When a screened dopant must bind a carrier

STUDENT: A bare Coulomb attraction has bound states. Screening cuts the attraction off at a finite range, and in three dimensions a short-ranged well can be too weak to bind. How can you guarantee a bound state without solving the Schrödinger equation?

LECTURER: By finding one wave function with negative average energy. First the premises. The carrier has one isotropic effective mass m and moves in three dimensions. The dopant sits at r = 0 and attracts it through

V(r) = −(e²/(4πε)) exp(−qr)/r, with q > 0.

Here e > 0 is the elementary charge, ε is the full permittivity of the host, and 1/q is the screening length. Energies are measured from the band edge, so a free carrier at rest has energy zero. "Bound" means a normalisable eigenstate of H = −(ħ²/2m)∇² + V with energy below zero. The effective Bohr radius is

a = 4πεħ²/(me²), so that e²/(4πε) = ħ²/(ma).

The claim has two parts. A normalised 1s exponential reaches negative average energy for some radius if and only if qa < 1. Whenever that happens, H has a bound state.

STUDENT: I object to the second part already. A trial function is no eigenstate. Why couldn't its negative average come from a continuum?

LECTURER: Because the continuum starts at zero. The potential is square-integrable over space:

∫V² d³r = (e²/(4πε))² · 4π ∫₀^∞ exp(−2qr) dr = (e²/(4πε))² · 2π/q.

For a square-integrable potential in three dimensions, the Kato–Rellich theorem makes H self-adjoint and bounded below. Weyl's theorem then says that H has the same essential spectrum as the kinetic energy, namely all energies from zero upwards. Any spectrum below zero therefore consists of isolated eigenvalues with normalisable eigenstates.

The bottom of the spectrum cannot lie above the average of H in any normalised state. A negative average thus puts the bottom below zero, where it must be an eigenvalue. That eigenvalue is the bound state.

STUDENT: Fine. Then show me the average.

LECTURER: Take a trial radius b > 0 and

ψ(r) = exp(−r/b)/√(πb³).

All the integrals follow from ∫₀^∞ rⁿ exp(−kr) dr = n!/kⁿ⁺¹, with k > 0. The normalisation is

∫ψ² d³r = (4/b³) ∫₀^∞ r² exp(−2r/b) dr = (4/b³) · 2(b/2)³ = 1.

For the kinetic energy, the gradient has magnitude ψ/b, so

⟨T⟩ = (ħ²/2m) ∫|∇ψ|² d³r = ħ²/(2mb²).

For the potential energy, one power of r cancels:

⟨V⟩ = −(ħ²/(ma)) · (4/b³) ∫₀^∞ r exp(−(2/b + q)r) dr
= −(ħ²/(ma)) · (4/b³)/(2/b + q)²
= −(ħ²/(ma)) · 4/(b(2 + qb)²).

Adding the two and taking out the kinetic factor gives

E(b) = (ħ²/(2mb²)) · [1 − 8b/(a(2 + qb)²)].

STUDENT: Now you minimise over b, and I expect a cubic equation.

LECTURER: The sign of E(b) is enough, and the sign needs no minimisation of the energy. The prefactor is positive, so E(b) < 0 is equivalent to

a(2 + qb)²/(8b) < 1.

Use the identity (2 + qb)² = (2 − qb)² + 8qb. The condition becomes

qa + a(2 − qb)²/(8b) < 1.

The second term on the left is never negative. If some b satisfies the inequality, then qa < 1. Conversely, if qa < 1, choose b = 2/q. The second term vanishes and the inequality holds. This proves "if and only if".

STUDENT: So the winning radius is twice the screening length. Is that also the radius of lowest energy?

LECTURER: Let's test it. Write z = qb and s = qa. Then

E = (ħ²q²/2m) · f(z), with f(z) = 1/z² − 8/(s z(2 + z)²).

Its derivative is

f′(z) = −2/z³ + 8(2 + 3z)/(s z²(2 + z)³).

At z = 2 this equals −1/4 + 1/(4s), which is positive for s < 1. A slightly smaller radius therefore lowers the energy further. The choice b = 2/q settles the sign, and its energy is

E(2/q) = −(ħ²q²/(8m)) · (1/(qa) − 1).

This is negative for qa < 1 and reaches zero at qa = 1.

STUDENT: Then for qa ≥ 1 the dopant doesn't bind.

LECTURER: That doesn't follow. For qa ≥ 1 this family of functions has no member with negative energy, but another function may have one. To find the true limit we must admit every function.

STUDENT: Every function, in three dimensions, with any angular dependence?

LECTURER: The angles drop out. Expand a state of negative average energy in spherical harmonics, with radial parts u(r)/r. The energy is a sum over the components, so at least one component contributes a negative amount. Its centrifugal term is non-negative, and dropping it keeps the contribution negative. The real and imaginary parts of u contribute separately, so one of them is negative too. A real function u(r) with u(0) = 0 therefore suffices. Conversely, such a u defines a spherical state u/(r√(4π)), normalised after scaling.

With t = qr, the energy of the spherical state is

(ħ²q/2m) · [∫₀^∞ (du/dt)² dt − (2/(qa)) ∫₀^∞ w u² dt], with w(t) = exp(−t)/t.

Let M be the least upper bound of the ratio ∫w u² dt / ∫(du/dt)² dt. The bracket can be negative if and only if 2M/(qa) > 1. Hence

the dopant binds if and only if qa < 2M.

STUDENT: Must u be square-integrable in that ratio? You'd be tempted to use functions that level off at large t.

LECTURER: They are allowed in computing M. Suppose u is constant beyond some t₀. Replace the constant by a straight ramp down to zero over a length ℓ. The ramp adds u(t₀)²/ℓ to the denominator, which tends to zero as ℓ grows. The numerator tends to its old value because w is integrable at large t. So the ratio is approached by square-integrable functions.

For a general u, put v = du/dt and u(t) = ∫₀^t v dx. Then

∫w u² dt = ∫∫ v(x) F(max(x, y)) v(y) dx dy, with F(x) = ∫ₓ^∞ w dt.

Call K the operator with kernel F(max(x, y)). Its squared kernel has a finite integral, which I'll now compute. K is therefore bounded, and cutting v off at large t changes the ratio by as little as we like. A cut-off v gives a u that levels off, which is the case just treated.

The region max(x, y) ≤ p has area p², so

∫∫F² dx dy = ∫₀^∞ 2p F(p)² dp.

Integrate by parts with F′ = −w. The boundary term p²F² vanishes at both ends, since F grows logarithmically at zero and decays exponentially at infinity. This leaves 2∫₀^∞ p exp(−p) F(p) dp. Exchanging the order of the positive integrals gives

2∫₀^∞ w(t) [1 − (1 + t) exp(−t)] dt
= 2∫₀^∞ [(exp(−t) − exp(−2t))/t − exp(−2t)] dt
= 2 ln 2 − 1.

The last line uses Frullani's integral ∫₀^∞ (exp(−αt) − exp(−βt))/t dt = ln(β/α), for positive α and β.

STUDENT: What does that buy us?

LECTURER: An upper bound on M. K is symmetric, and its quadratic form ∫w u² dt is non-negative. Since its squared kernel is integrable, K has eigenvalues μ₁ ≥ μ₂ ≥ … ≥ 0 whose squares add up to 2 ln 2 − 1. The largest is M = μ₁.

For lower bounds, use the seven functions uⱼ = 1 − exp(−jt), with j = 1 to 7. Their matrix elements are

Tⱼₖ = ∫uⱼ′uₖ′ dt = jk/(j + k),
Wⱼₖ = ∫w uⱼuₖ dt = ln[(1 + j)(1 + k)/(1 + j + k)].

The second follows by multiplying out the product and applying Frullani's integral to two pairs of exponentials. Solve Wc = μTc and order the roots as m₁ ≥ … ≥ m₇. The min-max theorem gives mₙ ≤ μₙ for each n. Combined with the sum of squares, this encloses the limit from both sides:

2m₁ ≤ 2M ≤ 2√(2 ln 2 − 1 − m₂² − … − m₇²).

STUDENT: Two bounds can still be far apart.

LECTURER: Evaluated and rounded to three figures, the lower one is 1.19 and the upper one is 1.19. So the limit is 2M ≈ 1.19. Between qa = 1 and this value the dopant binds, although the 1s exponential fails to show it. The guarantee qa < 1 is sufficient for binding but not necessary.

STUDENT: Then give me a case: an Sb donor in Ge with a screening length of 5 nm. Does the guarantee apply?

LECTURER: In the isotropic-mass model, yes, once we fix its parameters. The model represents the donor by a single positive charge. For the permittivity I take ε/ε₀ = 16.2, the compiled static value for Ge at 300 K (Ioffe Institute). For the mass I assume m = 0.2 mₑ, with mₑ the free-electron mass. Then

a = 4πεħ²/(me²) = 4.29 nm,
qa = 0.857.

This is below 1, so the model donor has a bound state. The radius b = 2/q = 10 nm already proves it, with

E(2/q) = −0.317 meV.

STUDENT: And with the best radius?

LECTURER: Minimising E(b) numerically gives b = 6.56 nm and E = −0.514 meV. The ground-state energy of the model cannot lie above this minimum.

STUDENT: How much shorter could the screening length become?

LECTURER: With the same ε and m, the 1s guarantee holds for every screening length above a = 4.29 nm. Binding itself persists down to a/(2M) ≈ 3.6 nm. These lengths and energies belong to the model with its assumed mass. In that model, the donor at a screening length of 5 nm certainly binds its electron.

At which trial radius does the 1s energy first reach zero as the screening length grows? The plot shows E(b), in units of ħ²q²/(2m), for three screening lengths, with ε/ε₀ = 16.2 and m = 0.2 mₑ held fixed. The curve for 1/q = a touches zero at b = 2/q, while the one for 5 nm dips below zero and the one for a screening length shorter than a stays above it.

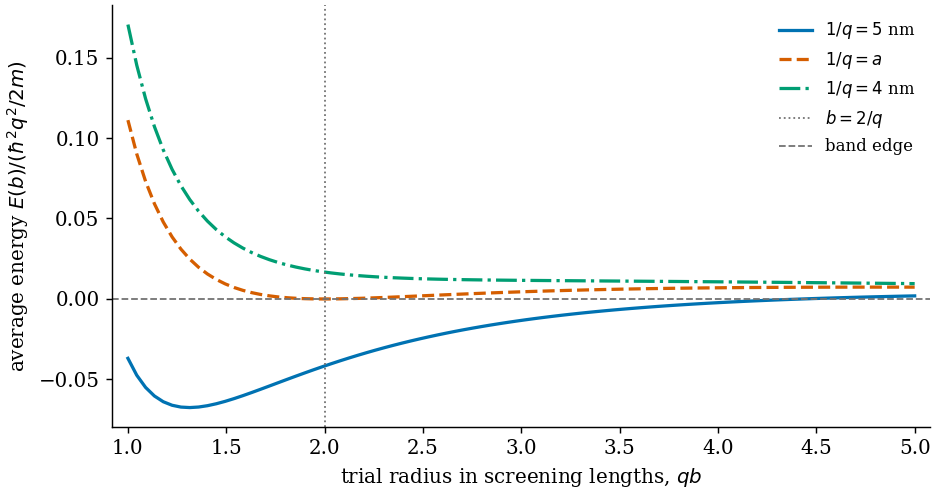

